# Damage balance under a beam: the removal cross-section and its hidden flux

## Setting and conventions

Model layer: pre-damaged GaN under MeV gold ions at 300 °C, viewed at one fixed depth. The assumed parameters below belong to the model, so its numerical results are not measured properties of GaN.

- $f$: fraction of the area that is damaged, $0\le f\le 1$. Start value $f_0$.
- $J$: ion flux, steady and uniform. $\Phi=Jt$: fluence.
- $s_d\,d\Phi$: probability that a perfect region becomes damaged during $d\Phi$.
- $s_a\,d\Phi$: probability that a damaged region is restored during $d\Phi$.
- $c$: number of thermally mobile defects per volume.

Premises on removal:

1. The beam creates mobile defects at the rate $gJ$ per volume.
2. They vanish at fixed sinks at the rate $kc$, and by mutual encounters at the rate $bc^2$. Both partners are counted in $b$.
3. A mobile defect triggers restoration without being consumed. A damaged region is restored with probability $\kappa c$ per time.
4. $g,k,b,\kappa$ and $s_d$ do not depend on $f$ or $J$. Temperature is the same in all runs. There is no net defect transport in depth.

Assumed parameters:

| Quantity | Assumed value |
|---|---|
| $s_d$ | 2 nm² |
| $g$ | 10 nm⁻¹ |
| $k$ | 100 s⁻¹ |
| $b$ | 2 × 10⁴ nm³ s⁻¹ |

Task: a slow run at $J_1=$ 10¹¹ cm⁻² s⁻¹ saturates at $f=$ 0.2 (made-up reading). Predict the disorder after $\Phi=$ 5 × 10¹³ cm⁻² at the higher flux $J_2=$ 10¹³ cm⁻² s⁻¹, for a perfect crystal ($f_0=0$) and a pre-damaged one ($f_0=$ 0.28).

## Attempt: WRONG

**This attempt contains an error. Its answer is wrong.**

Step 1. Creation acts on the perfect fraction, removal on the damaged one:

$$\frac{df}{d\Phi}=s_d(1-f)-s_a f .$$

Step 2. Saturation in the slow run means $df/d\Phi=0$, so

$$s_1\equiv s_a(J_1)=s_d\,\frac{1-f_1}{f_1},$$

where $f_1$ is the saturated reading. This gives $s_1=$ 8 nm².

Step 3. "A cross-section is a property per ion, so the flux drops out: $s_a(J_2)=s_1$."

Step 4. Integrate with this constant:

$$f=f_s+(f_0-f_s)e^{-(s_d+s_1)\Phi},\qquad f_s=\frac{s_d}{s_d+s_1}.$$

Wrong answer at $J_2$: the perfect crystal reaches $f=$ 0.199, the pre-damaged one $f=$ 0.201. The beam appears to heal the pre-damaged layer.

## Symptom

Check whether the mobile defects needed for this answer can be supplied.

In the slow run the steady density $c_1$ is the positive root of

$$gJ_1=kc_1+bc_1^2 .$$

Restoration per time is $\kappa c=s_aJ$. Keeping $s_a=s_1$ while the flux rises by $m=J_2/J_1$ therefore demands

$$c_w=mc_1 .$$

Compare loss and generation at $J_2$:

$$\frac{kc_w+bc_w^2}{gJ_2}
=\frac{mkc_1+m^2bc_1^2}{m(kc_1+bc_1^2)}
=\frac{kc_1+mbc_1^2}{kc_1+bc_1^2}.$$

For $m>1$ and $b>0$ this exceeds 1. Here it is 2.90. Losses exceed generation, so $dc/dt<0$ at $c_w$: the beam cannot sustain the density that the answer requires.

## Faulty line

Step 3. It treats $s_a$ as independent of dose rate although removal relies on thermally mobile defects.

"Per ion" does not imply "independent of the other ions". Mobile defects left by different ions meet and annihilate, and the encounter loss grows as $c^2$. Steps 1 and 2 stand. Step 4 has the right form but the wrong constant.

## Mended derivation

### Mobile defects

The density obeys

$$\frac{dc}{dt}=gJ-kc-bc^2 .$$

Set the left side to zero and take the positive root:

$$c=\frac{\sqrt{k^2+4bgJ}-k}{2b}.$$

Define

$$J_*=\frac{k^2}{4bg},\qquad q(J)=\sqrt{1+\frac{J}{J_*}} .$$

Then $c=k(q-1)/(2b)$. With the assumed parameters $J_*=$ 1.25 × 10¹² cm⁻² s⁻¹.

Is a steady $c$ consistent with a changing $f$? A small deviation $\epsilon$ from the steady density obeys

$$\frac{d\epsilon}{dt}=-(k+2bc)\epsilon=-kq\,\epsilon .$$

The disorder relaxes at the rate $(s_d+s_a)J$. At $J_2$ the two rates are 300 s⁻¹ for the defects and 0.608 s⁻¹ for the disorder. The steady density is used from the start of each run.

### Removal cross-section

Convert restoration per time into restoration per fluence:

$$s_a(J)=\frac{\kappa c}{J}.$$

Insert $c$ and use $J=J_*(q^2-1)$:

$$s_a(J)=\frac{\kappa k}{2bJ_*}\,\frac{q-1}{q^2-1}
=\frac{2s_0}{1+q(J)},\qquad s_0=\frac{\kappa g}{k}.$$

Limits:

- $J\to0$: $s_a\to s_0$. Sinks dominate the loss, and each ion adds its own share of removal.
- $J\to\infty$: $s_a\sqrt J\to\kappa\sqrt{g/b}$. Encounters dominate the loss.
- $b\to0$ at fixed $J$: $s_a=s_0$. Thermal mobility with purely linear loss leaves $s_a$ independent of flux in this model.

Between the flux limits the logarithmic slope is

$$\frac{d\ln s_a}{d\ln J}=-\frac12\left(1-\frac1q\right),$$

which runs from 0 to $-1/2$.

### Calibration

The slow run fixes $s_0$, so $\kappa$ need not be assumed separately:

$$s_0=\frac{s_1}{2}\,[1+q(J_1)],\qquad
s_a(J)=s_1\,\frac{1+q(J_1)}{1+q(J)} .$$

This gives $s_0=$ 8.16 nm² and $s_a(J_2)=$ 4.08 nm².

### Disorder

At constant flux $s_a(J)$ is constant in $\Phi$. Rewrite the balance as

$$\frac{df}{d\Phi}=-(s_d+s_a)(f-f_s),\qquad
f_s(J)=\frac{s_d}{s_d+s_a(J)} .$$

The difference $f-f_s$ decays exponentially:

$$\boxed{f(\Phi;J)=f_s(J)+[f_0-f_s(J)]\,e^{-[s_d+s_a(J)]\Phi}}$$

Two crystals with starts $f_0$ and 0, irradiated at the same flux, differ by

$$\Delta f=f_0\,e^{-[s_d+s_a(J)]\Phi}\to0 .$$

They converge to the same disorder. That common value depends on $J$: since $s_a$ falls with flux, $f_s$ rises.

| $J$ (cm⁻² s⁻¹) | $s_a$ (nm²) | $f_s$ |
|---|---|---|
| 10¹¹ | 8 | 0.200 |
| 10¹² | 6.97 | 0.223 |
| 10¹³ | 4.08 | 0.329 |

## Size of the error

At $J_2$ and $\Phi=$ 5 × 10¹³ cm⁻²:

| Start | Wrong $f$ | Mended $f$ |
|---|---|---|
| Perfect, $f_0=0$ | 0.199 | 0.313 |
| Pre-damaged, $f_0=$ 0.28 | 0.201 | 0.327 |

For the pre-damaged layer the wrong value is low by 38.6 % of the mended one.

**The direction is wrong too.** The start value lies between the two saturation levels:

$$f_s(J_1)<f_0<f_s(J_2).$$

The wrong line predicts healing. The mended one predicts further damage.

From the pre-damaged start the wrong curve falls while the mended one rises, and the two starts merge near $f=$ 0.200 on the wrong line but near 0.329 on the mended one. The curves show $f$ against fluence $\Phi$ at the fixed flux $J_2=$ 10¹³ cm⁻² s⁻¹ for $f_0=0$ and $f_0=$ 0.28, with $s_d=$ 2 nm² throughout and $s_a=$ 8 nm² (wrong) or 4.08 nm² (mended).

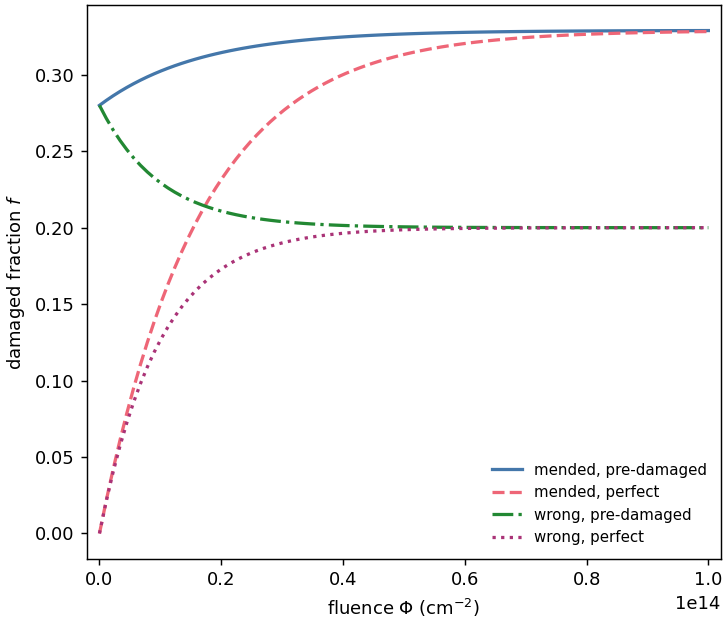

The flux $J_c$ at which this layer neither heals nor deteriorates follows from $f_s(J_c)=f_0$, that is

$$s_a(J_c)=s_d\,\frac{1-f_0}{f_0}.$$

With

$$r=\frac{s_0f_0}{s_d(1-f_0)},$$

the condition is $1+q=2r$. Hence $q^2-1=4r(r-1)$ and

$$J_c=4J_*\,r(r-1)\qquad(r>1).$$

Here $J_c=$ 4.65 × 10¹² cm⁻² s⁻¹. Below it the layer heals; above it damage grows.

**Convergence is slower.** The difference between the two crystals falls to $\delta=$ 0.01 at

$$\Phi_\delta=\frac{\ln(f_0/\delta)}{s_d+s_a(J)} .$$

At $J_2$ the wrong line gives 3.33 × 10¹³ cm⁻², the mended one 5.48 × 10¹³ cm⁻². The required fluence is larger by the factor 1.65.

## Check by a flux step

Saturate the crystal at $J_1$, then switch to $J_2$. Count the fluence $\Phi'$ from the switch, with $c$ at its new steady value.

- Wrong line: $s_a$ is unchanged, so $f$ stays at 0.200.
- Mended line:

$$f=f_s(J_2)+[f_s(J_1)-f_s(J_2)]\,e^{-[s_d+s_a(J_2)]\Phi'} .$$

The disorder climbs towards 0.329. Half the climb is complete when the exponential equals $1/2$:

$$\Phi'_{1/2}=\frac{\ln2}{s_d+s_a(J_2)},$$

which is 1.14 × 10¹³ cm⁻². A change of $f$ after the step exposes the flux dependence without any change of ion or temperature.